# How focus tilt along the scan moves a linewidth

**Student:** A wafer point enters the slit on one side of best focus and leaves equally far on the other side. Its mean defocus is zero. Why should the linewidth move?

**Lecturer:** Because the linewidth responds to the square of defocus. Let $y$ be the position in the slit, measured from its centre in the plane of best focus. The slit has width $s$ and uniform intensity, and the scan speed is constant, so every $y$ between $-s/2$ and $s/2$ gets equal weight. The path of the wafer point makes a constant small angle $t$ with the best-focus plane, so its defocus is $z=ty$. Then

$$\langle z\rangle=0,\qquad \langle z^2\rangle=\frac1s\int_{-s/2}^{s/2}t^2y^2\,dy=\frac{t^2s^2}{12}.$$

With the Bossung curve $w(z)=w_0+bz^2$, the shift is

$$\Delta=\frac{b\,t^2s^2}{12}.$$

It is the same for all points that share $b$, $t$ and $s$.

**Student:** You averaged linewidths. The resist adds up exposure and has one linewidth at the end.

**Lecturer:** Then average the intensity. Near best focus write $I(x,z)=I_0(x)+z^2I_2(x)$, with the pattern held laterally still on the wafer. At a fixed threshold, a static defocus moves an edge by $-z^2I_2/I_0'$ to first order, provided the slope $I_0'$ is not zero. The scan replaces $z^2$ by $\langle z^2\rangle$ in the intensity, and hence in the edge shift. Both averages agree at this order. We shall find the order at which they part.

## What dimensions fix

**Student:** Could I have guessed the powers?

**Lecturer:** Yes, if you use separate units for three directions: $X$ for linewidth, $Y$ for scan position and $Z$ for height. The relations $z=ty$ and $w=w_0+bz^2$ keep their form when each unit is changed alone. The dimensions are

$$[b]=XZ^{-2},\qquad [t]=ZY^{-1},\qquad [s]=Y.$$

Try $\Delta\propto b^\alpha t^\beta s^\gamma$. The unit $X$ requires $\alpha=1$, $Z$ requires $\beta=2\alpha=2$, and $Y$ requires $\gamma=\beta=2$. The slit average supplies the factor $1/12$.

**Student:** That gives one power law and no crossover.

**Lecturer:** A crossover needs another height scale. A static focus offset $z_0$ is one: $\langle(z_0+ty)^2\rangle=z_0^2+t^2s^2/12$. The cross term vanishes, and the two contributions are equal at $|z_0|=ts/\sqrt{12}$. Below that offset the tilt dominates; above it the offset does. To see where the quadratic law itself ends, we need an image model.

## A model that survives large tilt

**Lecturer:** Take a scalar, coherent image of a grating with pitch $p$ on the wafer, made by three plane waves: one on axis with amplitude $a_0$, and two first orders with amplitude $a_1$ each. Both amplitudes are real and positive, and $r=a_1/a_0<1$. Defocus gives the first orders a phase of magnitude $\kappa|z|$ relative to the axial wave, where

$$\kappa=\frac{2\pi}{\lambda}\left(1-\sqrt{1-\lambda^2/p^2}\right).$$

With $q=2r\cos(2\pi x/p)$, the intensity in units of $a_0^2$ is $1+2q\cos\kappa z+q^2$. Averaging over the slit gives

$$I=1+2Vq+q^2,\qquad V=\frac{\sin u}{u},\qquad u=\frac{\kappa ts}{2}.$$

**Student:** So $t$ and $s$ enter through their product alone?

**Lecturer:** In this model with $z=ty$, yes. The shift has the form $\Delta/p=\Phi(u,w_0/p,r)$. Let $w$ be the width of the bright line around $x=0$ where $I$ exceeds a threshold $T$. Solving $I=T$ on the branch next to that line gives

$$w(V)=\frac p\pi\arccos\frac{-V+\sqrt{V^2+T-1}}{2r}.$$

Set $\theta=\pi w_0/p$ and $q_1=2r\cos\theta$, with $0<\theta<\pi/2$. The width $w_0$ at $V=1$ requires $T=(1+q_1)^2$. Differentiating at $V=1$ gives

$$w'(1)=\frac p\pi\,\frac{\cot\theta}{1+q_1}.$$

For static defocus $V=\cos\kappa z\approx1-\kappa^2z^2/2$, so

$$b=-\frac{\kappa^2}{2}w'(1)=-\frac{\kappa^2p}{2\pi}\,\frac{\cot\theta}{1+2r\cos\theta}.$$

The bright line narrows with defocus.

## Small tilt or narrow slit

**Student:** Now give me the first correction, not just a promise that it is small.

**Lecturer:** Use $V-1=-u^2/6+u^4/120$ and expand $w(V)$ to second order. With $G=w''(1)/w'(1)$,

$$\Delta=\frac{bt^2s^2}{12}\left(1+Cu^2+\dots\right),\qquad C=-\frac1{20}-\frac G{12},$$

$$G=-\frac{2+q_1}{(1+q_1)^2}-\frac{\cot^2\theta}{1+q_1}.$$

The term $-1/20$ comes from the slit average of the cosine. The term in $G$ comes from the curved response of the edge to image modulation.

**Student:** And my complaint about averaging linewidths?

**Lecturer:** It enters here. Averaging $w(\cos\kappa z)$ uses $\langle(\cos\kappa z-1)^2\rangle\approx u^4/20$, whereas the averaged intensity uses $(V-1)^2\approx u^4/36$. Half the difference, times $w''(1)$, is

$$\langle w\rangle-w(V)\approx\frac{w''(1)\,u^4}{90}.$$

So the two procedures part at fourth order in $ts$.

**Student:** You also replaced a tangent by an angle.

**Lecturer:** The geometry gives $z=y\tan t$, which multiplies the quadratic law by $\tan^2t/t^2\approx1+2t^2/3$. Compare this with $Cu^2=C\kappa^2s^2t^2/4$. For $C>0$ the two corrections are equal at

$$s_g=\frac1\kappa\sqrt{\frac{8}{3C}}.$$

For a slit wider than $s_g$ the optical correction is the larger one; for a narrower slit the geometric one is.

## Large tilt or wide slit

**Student:** If I keep raising the tilt, does the line shrink to nothing?

**Lecturer:** Not in the limit of large tilt, if $0<T-1<4r^2$. As $u\to\infty$, $V\to0$ and the intensity becomes $1+q^2$. It has equal maxima at $x=0$ and $x=p/2$, so two equal lines appear in each pitch. Expanding in $V$ gives

$$w\approx w_\infty+\frac{p}{\pi\sqrt{4r^2+1-T}}\,\frac{\sin u}{u},\qquad w_\infty=\frac p\pi\arccos\frac{\sqrt{T-1}}{2r}.$$

The leading correction falls as $1/(ts)$ and changes sign as it does so.

**Student:** Where does the extra line begin?

**Lecturer:** At $x=p/2$ we have $q=-2r$. The intensity there reaches threshold when

$$\frac{\sin u_x}{u_x}=\frac{1+4r^2-T}{4r}.$$

The first root lies between $0$ and $\pi$. A second marker is the point where the quadratic law, continued, would reach the final shift $w_\infty-w_0$. Since $bt^2s^2/12=bu^2/(3\kappa^2)$, this is

$$u_c=\kappa\sqrt{\frac{3(w_\infty-w_0)}{b}}.$$

I mark the end of the small regime at $Cu_a^2=1/10$, so $u_a=1/\sqrt{10C}$.

## Small and large curvature

**Student:** You treated $b$ as a knob. What turns it?

**Lecturer:** At fixed $\kappa$, $p$ and $r$, the target width does. Near half pitch, put $\theta=\pi/2-\varepsilon$:

$$b\approx-\frac{\kappa^2p}{2\pi}\,\varepsilon\,(1-2r\varepsilon).$$

The curvature vanishes at $w_0=p/2$. For $r>1/\pi$, the correction reaches magnitude one at $\varepsilon=1/(2r)$, which marks the crossover away from the linear regime. For a narrow line,

$$b\approx-\frac{\kappa^2p}{2\pi(1+2r)\theta}\left[1-\frac{(1-r)\theta^2}{3(1+2r)}\right],$$

and the magnitude of $b$ grows as $1/w_0$. In that limit $C\approx1/[12(1+2r)\theta^2]$, so the quadratic law needs $u$ small compared with $\theta$, not merely with one.

**Student:** And the pitch?

**Lecturer:** For $p\gg\lambda$, $\kappa\approx(\pi\lambda/p^2)(1+\lambda^2/4p^2)$. At fixed $w_0/p$ and $r$, the shift then scales as $\lambda^2t^2s^2/p^3$, with a leading correction factor $1+\lambda^2/2p^2$. At the other end, a numerical aperture $A$ admits the first orders for $p\ge\lambda/A$, and $\kappa$ is largest at that bound.

## The scanner in numbers

**Student:** Put in an EUV scanner with a 2 mm slit and 10 µrad of tilt.

**Lecturer:** The defocus range across the slit is $ts=$ 20 nm and its rms value is 5.77 nm. That rms value is also the offset at which a static focus error contributes as much as the tilt.

For the rest I assume a model: wavelength 13.5 nm, aperture $A=$ 0.33, pitch 44 nm, bright linewidth 18 nm and amplitude ratio $r=$ 0.6. It gives $\kappa=$ 0.0224 nm⁻¹, $u=$ 0.224 and $b=$ −7.74 × 10⁻⁴ nm⁻¹. The results below belong to this model:

| Quantity | Value |
|---|---:|
| Quadratic shift $bt^2s^2/12$ | −0.02581 nm |
| Shift from the full $w(V)$ | −0.02590 nm |
| Coefficient $C$ | 0.0642 |
| Relative correction $Cu^2$ | 0.00323 |
| Geometric correction $2t^2/3$ | 6.67 × 10⁻¹¹ |
| Slit width $s_g$ where these corrections match | 287 nm |
| Large-tilt linewidth $w_\infty$ | 10.3 nm |

**Student:** How far is this from the crossovers?

**Lecturer:** Vary one parameter and hold the other at its setting:

| Boundary | $u$ | Tilt at the set slit (µrad) | Slit at the set tilt (mm) |
|---|---:|---:|---:|
| Correction of one tenth, $u_a$ | 1.25 | 55.6 | 11.1 |
| Extra line begins, $u_x$ | 2.43 | 108 | 21.6 |
| Quadratic law meets final shift, $u_c$ | 3.87 | 173 | 34.5 |

The setting lies below all three. The extra line begins before the quadratic law meets the final shift, so in this model the pattern changes its form before the width settles.

The shift magnitude $|\Delta|$ is plotted against tilt for a slit of 2 mm, with the wavelength at 13.5 nm, the pitch at 44 nm, the target linewidth at 18 nm and $r=$ 0.6. At small tilt the full result follows the quadratic law; at large tilt it swings about the final shift with shrinking amplitude, while the quadratic law keeps rising. The quadratic law crosses the level of the final shift to the right of $u_x$, where the extra line begins.

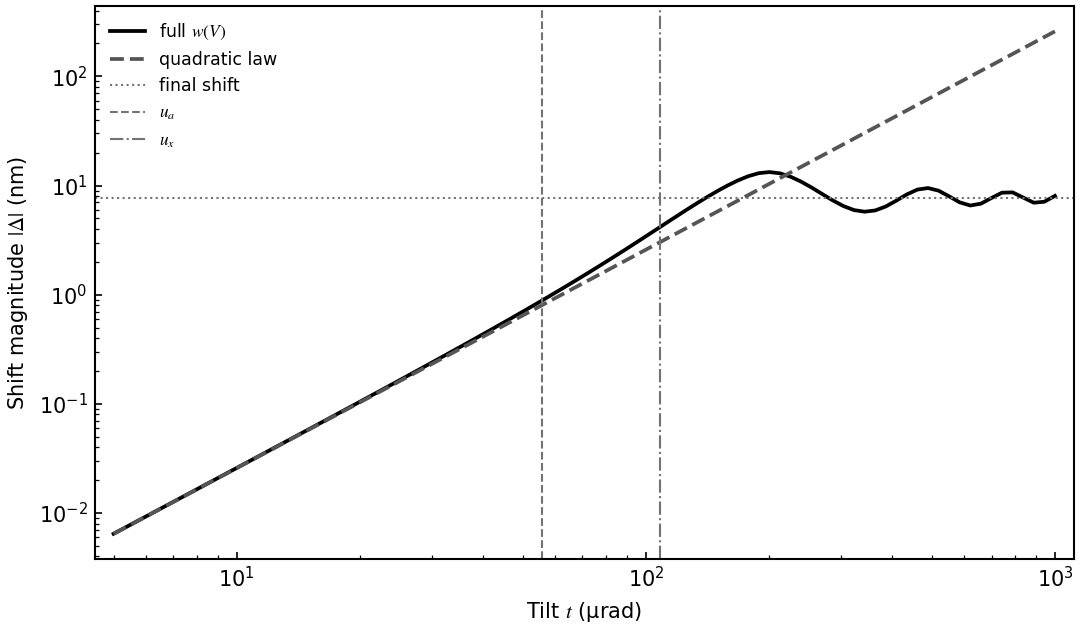

**Student:** Could a finer pitch push the same scanner across the first boundary?

**Lecturer:** Not at this width-to-pitch ratio, amplitude ratio and aperture. At the smallest admitted pitch, 40.9 nm, $u$ is 0.261, still below $u_a$. The curvature crossover lies at a linewidth of 10.3 nm for the assumed pitch. The chosen line is wider, so it is on the half-pitch side.

**Student:** Then halving the tilt should quarter the shift here, while halving both tilt and slit should divide it by sixteen.

**Lecturer:** Yes, at quadratic order and with $b$ unchanged. The full model departs from those ratios through $Cu^2$, whose value at the setting is in the table.